# The level-set mask velocity when the edge carries a field of its own

## The result and its conventions

I work with scalar, coherent imaging and refer all lengths to the wafer. The mask features fill a region $\Omega$ with a smooth closed edge $\Gamma$, arc length $s$ and outward unit normal $\mathbf n$. The curvature is $\kappa=\nabla\cdot\mathbf n$, so a disc of radius $R$ has $\kappa=1/R$. The amplitude transmission is $t_{\rm in}$ inside and $t_{\rm out}$ outside. Both are real, and $\Delta t=t_{\rm in}-t_{\rm out}$ is not zero.

The image field $E$ is the convolution of the transmission $t$ with the amplitude spread function $h$ of the lens. The cost is $F=\int f(I(\mathbf y),\mathbf y)\,d^2y$, with $I=|E|^2$ and $f$ differentiable in $I$. A small change $\delta t$, which I allow to be complex, changes $I$ by $2\,\mathrm{Re}(E^*\delta E)$. Exchanging the order of integration gives

$$\delta F=\mathrm{Re}\int G\,\delta t\,d^2x,\qquad G(\mathbf x)=2\int \frac{\partial f}{\partial I}\,E^*(\mathbf y)\,h(\mathbf y-\mathbf x)\,d^2y. \tag{1}$$

For real $\delta t$ the pixel gradient is $g=\mathrm{Re}\,G$. The pupil passes spatial frequencies up to a cutoff $K$, so $h$ and $G$ are smooth. Hence $G$ has a definite value and slope on $\Gamma$, although $t$ jumps there.

The thin-mask model is

$$t=t_{\rm out}+\Delta t\,\chi_\Omega , \tag{2}$$

where $\chi_\Omega$ is one inside and zero outside. I move each edge point outward by $v_n\,d\tau$, with $\tau$ a pseudo-time. An element $ds$ sweeps the area $v_n\,d\tau\,ds$, so for any fixed smooth function $\psi$

$$\frac{d}{d\tau}\int_\Omega\psi\,d^2x=\oint_\Gamma\psi\,v_n\,ds. \tag{3}$$

In the swept strip $t$ changes by $\Delta t$. Equations (1) and (3) then give the shape derivative

$$\frac{dF}{d\tau}=\oint_\Gamma g\,\Delta t\,v_n\,ds. \tag{4}$$

I measure the size of a motion by $\oint v_n^2\,ds$. By the Cauchy–Schwarz inequality the steepest descent then has $v_n$ proportional to $-g\,\Delta t$, and I absorb the positive constant into $\tau$. The level-set function $\phi$ is positive inside, so $\mathbf n=-\nabla\phi/|\nabla\phi|$. Keeping $\phi=0$ on the moving edge requires $\phi_\tau+v_n\,\mathbf n\cdot\nabla\phi=0$, that is $\phi_\tau=v_n|\nabla\phi|$. The thin-mask result is therefore

$$v^{(0)}=-g\,\Delta t,\qquad \phi_\tau=-g\,\Delta t\,|\nabla\phi|. \tag{5}$$

Where $g\,\Delta t<0$, $\phi$ rises, the feature grows and the cost falls.

## Where the assumption enters

The assumption I examine is (2): the transmitted field steps from one constant to the other at the drawn edge, and the edge contributes nothing of its own. I used it twice. In going from (3) to (4) I took the swept strip to be the whole change of $t$. In evaluating $G$ I took the field $E$ to be that of mask (2). Equation (1) holds for any $t$, so I keep it and replace (2).

I add a complex excess transmission $e(\nu)$ that depends on the signed outward distance $\nu$ from the edge and vanishes for $|\nu|>w$. I take the profile to be the same on every edge, whatever its direction. I also require $Kw\ll1$ and $w|\kappa|\ll1$, and that the strips of different edges do not overlap. The area element in the strip is $(1+\kappa\nu)\,d\nu\,ds$. Expanding $\psi$ along the normal gives

$$\int\psi\,e\,d^2x=\oint_\Gamma\big[b\,\psi+b_1(\partial_n\psi+\kappa\psi)+\dots\big]ds,\qquad b=\int e\,d\nu,\quad b_1=\int\nu\,e\,d\nu. \tag{6}$$

Each higher moment brings one more factor $\nu$, bounded by $w$, together with a normal derivative or a curvature. I keep the lowest moment, which turns the strip into a line source:

$$t=t_{\rm out}+\Delta t\,\chi_\Omega+b\,\delta_\Gamma,\qquad b=\Delta t\,(\beta+i\gamma). \tag{7}$$

Here $\delta_\Gamma$ is defined by $\int\psi\,\delta_\Gamma\,d^2x=\oint\psi\,ds$. The real lengths $\beta$ and $\gamma$ measure the parts of the edge field in phase and in quadrature with the step.

## The corrected shape derivative

The line moves with the edge, so I need the counterpart of (3) for a contour integral. With unit tangent $\mathbf T$, my sign of curvature means $d\mathbf n/ds=\kappa\mathbf T$. The displaced curve $\mathbf x+v_n\mathbf n\,d\tau$ has the tangent vector

$$(1+\kappa v_n\,d\tau)\,\mathbf T+\frac{dv_n}{ds}\,d\tau\,\mathbf n .$$

The normal component enters its length at second order, so to first order the element $ds$ is stretched by $1+\kappa v_n\,d\tau$. The value of $\psi$ at the moving point changes by $\partial_n\psi\,v_n\,d\tau$. Adding the two changes,

$$\frac{d}{d\tau}\oint_\Gamma\psi\,ds=\oint_\Gamma(\partial_n\psi+\kappa\psi)\,v_n\,ds. \tag{8}$$

A tangential motion relabels the points of the closed curve and changes neither (3) nor (8). In (1) the function $G$ stays fixed while $t$ varies, so I can put $\psi=G$ in both:

$$\frac{dF}{d\tau}=\oint_\Gamma\mathrm{Re}\big[\Delta t\,G+b\,(\partial_nG+\kappa G)\big]\,v_n\,ds. \tag{9}$$

The same Cauchy–Schwarz argument gives the descent velocity

$$v_n=-\mathrm{Re}\big[\Delta t\,G+b\,(\partial_nG+\kappa G)\big]. \tag{10}$$

Substituting $\mathbf n=-\nabla\phi/|\nabla\phi|$ and $\kappa=\nabla\cdot\mathbf n$ into $\phi_\tau=v_n|\nabla\phi|$ gives

$$\phi_\tau=-g\,\Delta t\,|\nabla\phi|+\mathrm{Re}(b\nabla G)\cdot\nabla\phi+\mathrm{Re}(bG)\,|\nabla\phi|\;\nabla\cdot\frac{\nabla\phi}{|\nabla\phi|}. \tag{11}$$

In (9) to (11), $G$ and $g$ belong to the full mask (7). There are thus three corrections of first order in $b$. The *field term* is the change of $G$ itself, because the lines alter the image. The *slope term* $b\,\partial_nG$ arises because the line is carried to a place of different sensitivity. The *curvature term* $b\kappa G$ arises because a curved line changes length as it moves. For $b=0$ all three vanish and I recover (5).

## Three consequences

**The in-phase part is a bias.** Moving the edge of a thin mask outward by $\beta$ adds a strip with the moments $b=\beta\,\Delta t$ and $b_1=\beta^2\Delta t/2$. To first order, a line with $\gamma=0$ is therefore the same as a uniform bias $\beta$. The velocity shows the same equivalence, since

$$G(\mathbf x+\beta\mathbf n)\,(1+\kappa\beta)=G+\beta\,(\partial_nG+\kappa G)+O(\beta^2).$$

For $\gamma=0$, then, (10) is to first order the thin-mask velocity of the biased mask, read at the displaced edge and multiplied by the ratio of arc lengths. Drawing every edge displaced by $-\beta$ cancels this part of the edge field to first order.

**At first order the quadrature part needs a complex spread function.** Conjugating both $h$ and $b$ conjugates $E$ and leaves $I$ unchanged, so $F[h,\beta,\gamma]=F[h^*,\beta,-\gamma]$ for every shape. If $h$ is real, the cost and its shape derivative are even in $\gamma$, and the term linear in $\gamma$ vanishes. If $h$ is complex, that term changes sign under $h\to h^*$. It cancels in a cost that weights the images formed with $h$ and $h^*$ equally.

**The evolution gains a diffusion term.** The last term of (11) contains second derivatives of $\phi$, with the coefficient $D=\mathrm{Re}(bG)$. A straight edge displaced outward by a ripple $\epsilon\cos ks$ has $\kappa=\epsilon k^2\cos ks$ to first order in $\epsilon$. Taking $D$ as locally constant, I find that the curvature term contributes

$$\frac{d\epsilon}{d\tau}=-Dk^2\epsilon .$$

For real $h$, $G$ is real at $b=0$, so to first order $D=\beta\,\Delta t\,g=-\beta v^{(0)}$. With $\beta<0$ this term damps ripples on an advancing edge and amplifies them on a retreating one. Where $D<0$ it is a backward diffusion along the edge, with a growth rate proportional to $k^2$.

## A model contact with an elliptical assist

I take ArF light of wavelength $\lambda$ = 193 nm, one on-axis plane wave and an immersion lens of numerical aperture NA = 1.35. The cutoff is $K=2\pi\,\mathrm{NA}/\lambda$ = 0.0439 nm⁻¹. The mask has clear openings in an opaque field, so $t_{\rm in}=1$ and $t_{\rm out}=0$.

The contact is a circular opening of radius $a$ = 40 nm at the origin, and I hold it fixed. The assist is the ellipse

$$x=d+p\cos\theta,\qquad y=q\sin\theta,\qquad \kappa=\frac{pq}{(p^2\sin^2\theta+q^2\cos^2\theta)^{3/2}},$$

with $d$ = 190 nm, $p$ = 20 nm and $q$ = 40 nm. I follow three points on it: the near flank at $\theta=\pi$, the tip at $\theta=\pi/2$ and the far flank at $\theta=0$. The curvature is 0.0125 nm⁻¹ on the flanks and 0.100 nm⁻¹ at the tip.

For the edges of both openings I assume $\beta$ = −2 nm and $\gamma$ = 1 nm. These are parameters of a model edge, and every size below is the model's. They give $K|b|$ = 0.098 and, at the tip, $|b|\kappa$ = 0.22.

The cost is $F=-I(0)$, which asks the assist to brighten the centre of the contact. For a radially symmetric $h$ the field there is

$$E=A+bB,\qquad A=\int_\Omega h\,d^2x,\qquad B=\oint_\Gamma h\,ds,$$

where both integrals include the contact and the assist. Equation (1) gives $G=-2E^*h$. With the abbreviation $m=\partial_nh+\kappa h$, the velocity (10) becomes $v_n=2\,\mathrm{Re}[(A+bB)^*(h+bm)]$. Multiplying out gives $v_n=v^{(0)}+v^{(1)}+v^{(2)}$, with

$$\begin{aligned}v^{(0)}&=2\,\mathrm{Re}(A^*h),\\ v^{(1)}&=2\beta\,\mathrm{Re}(A^*m+B^*h)+2\gamma\,\mathrm{Im}(B^*h-A^*m),\\ v^{(2)}&=2|b|^2\,\mathrm{Re}(B^*m).\end{aligned} \tag{12}$$

The first correction is $v^{(1)}$. The term $v^{(2)}$ is the whole remainder within the line model (7), which leaves out $b_1$.

I model defocus by the pupil function $\exp[i\zeta(1-u^2)]$, where $u\le1$ is the spatial frequency divided by $K$. Reversing $\zeta$ conjugates $h$. With $\xi=Kr$, I expand the exponential and apply Sonine's integral, $\int_0^1J_0(\xi u)(1-u^2)^ju\,du=2^jj!\,J_{j+1}(\xi)/\xi^{j+1}$, to each term:

$$h(r)=\frac{K^2}{2\pi}\int_0^1J_0(\xi u)\,e^{i\zeta(1-u^2)}u\,du=\frac{K^2}{2\pi}\sum_{j\ge0}(2i\zeta)^j\frac{J_{j+1}(\xi)}{\xi^{j+1}}. \tag{13}$$

The identity $(J_j/\xi^j)'=-J_{j+1}/\xi^j$ gives both the slope of $h$ and its integral over a centred disc,

$$M(r)=\int_0^r2\pi r'h(r')\,dr'=e^{i\zeta}-\sum_{j\ge0}(2i\zeta)^j\frac{J_j(\xi)}{\xi^j}. \tag{14}$$

The contact contributes $M(a)$ to $A$ and $2\pi a\,h(a)$ to $B$. By the divergence theorem the assist contributes $\frac1{2\pi}\oint M\,d\alpha$ to $A$, where $\alpha$ is the polar angle about the origin. Both contributions of the assist are then single integrals over $\theta$.

## Size of the correction in focus

At $\zeta=0$ the spread function is $h=K^2J_1(\xi)/(2\pi\xi)$, which is real. The assist edge runs from $r$ = 170 nm to 210 nm. It lies within the positive lobe of $h$ between the zeros at 160 nm and 231 nm. I find $A$ = 0.658, of which the assist supplies 0.0225, and $B$ = 0.0270 nm⁻¹. Since $A$ and $h$ are positive, the thin-mask velocity points outward along the whole assist edge.

Dividing (12) by $v^{(0)}$ separates the field, slope and curvature terms:

$$\frac{v^{(1)}}{v^{(0)}}=\beta\left(\frac BA+\frac{\partial_nh}{h}+\kappa\right),\qquad \frac{v^{(2)}}{v^{(0)}}=|b|^2\,\frac BA\left(\frac{\partial_nh}{h}+\kappa\right). \tag{15}$$

Here $\partial_nh/h=-K\,(J_2/J_1)\,\mathbf n\cdot\hat{\mathbf r}$. The entries below are percentages of the local thin-mask velocity.

| Point | Field | Slope | Curvature | Sum $v^{(1)}$ | $v^{(2)}$ |
|---|---|---|---|---|---|
| Near flank | -8.2 | 16.2 | -2.5 | 5.5 | -1.4 |
| Tip | -8.2 | 0.2 | -20.0 | -28.0 | 2.0 |
| Far flank | -8.2 | 7.8 | -2.5 | -2.9 | -0.5 |

The field term is the same at every point, so at first order it rescales the pseudo-time. The other two terms vary along the edge and change the direction of descent. On both flanks $h$ falls outward, so the inward bias places the effective edge at a larger $h$ and the slope term is positive. At the tip the curvature term is the largest of the three. At each of the three points the remainder is smaller in magnitude than the first correction.

The correction slows the tip and speeds up the near flank. The ratio of tip speed to near-flank speed is 1.87 for the thin mask and 1.33 with the full velocity (10). For a given advance of the near flank, the corrected descent therefore lengthens the assist less.

The normal velocity $v_n$, divided by its thin-mask value $v^{(0)}(\pi)$ at the near flank, is plotted along the upper half of the assist edge, in focus and with $\beta$ = −2 nm and $\gamma$ = 1 nm. The thin-mask velocity peaks near the tip, where the field and slope terms lower it only modestly and the curvature term cuts the peak away. The first-order curve stays close to the full velocity (10) along the whole edge.

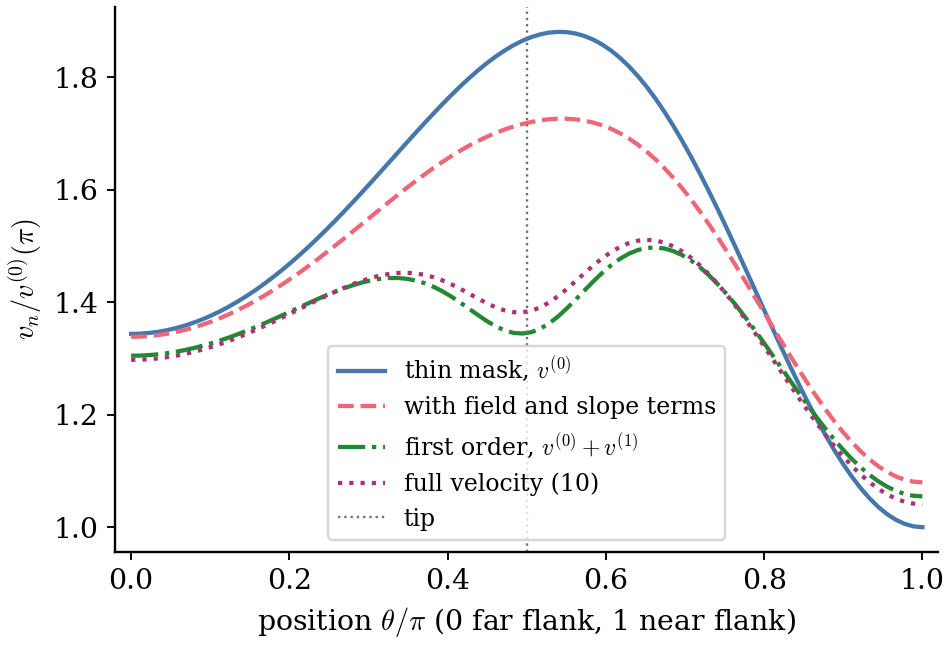

For a uniform outward motion of the assist edge, (9) averages the first-order terms with the weight $h\,ds$. The slope term then averages to 5.9 % and the curvature term to -7.2 %. Their sum, -1.3 %, is less than half of either in magnitude. The response of the cost to a uniform growth thus shows much less of these terms than the local velocity at the tip does.

To test the bias equivalence I move all edges of the thin mask by $\beta$ and recompute its central field. It changes by −0.0538, against the first-order prediction $\beta B$ = −0.0540.

On an advancing straight edge with $\beta<0$ and locally constant $D=-\beta v^{(0)}$, the curvature term reduces a ripple by a factor $e$ while the edge advances by $1/(|\beta|k^2)$. For a ripple of period 40 nm this distance is 20.3 nm.

## Size of the correction out of focus

I now assume a pupil phase $\zeta$ = 0.5 rad and keep eight terms of (13) and (14). The spread function is complex, so the quadrature part enters $v^{(1)}$. The entries are the two parts of $v^{(1)}$ in (12), as percentages of the thin-mask velocity at the same $\zeta$.

| Point | Part in $\beta$ | Part in $\gamma$ |
|---|---|---|
| Near flank | 6.7 | -2.6 |
| Tip | -28.0 | 1.3 |
| Far flank | -3.1 | -1.8 |

At the tip the quadrature part is less than a tenth of the in-phase part in magnitude. On both flanks it is more than a fifth. Reversing $\zeta$ reverses the last column and leaves the other unchanged. A single bias therefore cannot cancel the quadrature part on both sides of focus.

I check (9) at this defocus by lengthening the assist. A change of $q$ gives $v_n\,ds=p\sin^2\theta\,d\theta$ per unit change, and the contour integral (9) yields $dF/dq$ = −6.021 × 10⁻⁴ nm⁻¹. Independently, I recompute $A$, $B$ and $F$ for two ellipses with $q$ changed by ±0.05 nm, a calculation that uses neither $\partial_nh$ nor $\kappa$. The central difference is −6.021 × 10⁻⁴ nm⁻¹, and the two agree within one part in $10^4$.

The thin-mask formula (4), with the thin-mask field, gives −7.206 × 10⁻⁴ nm⁻¹ for the same deformation. Under the premises used here (scalar on-axis imaging, a cost taken at the contact centre, and a uniform edge profile reduced to its lowest moment), the edge field lowers the gain from lengthening the assist by 16.4 %.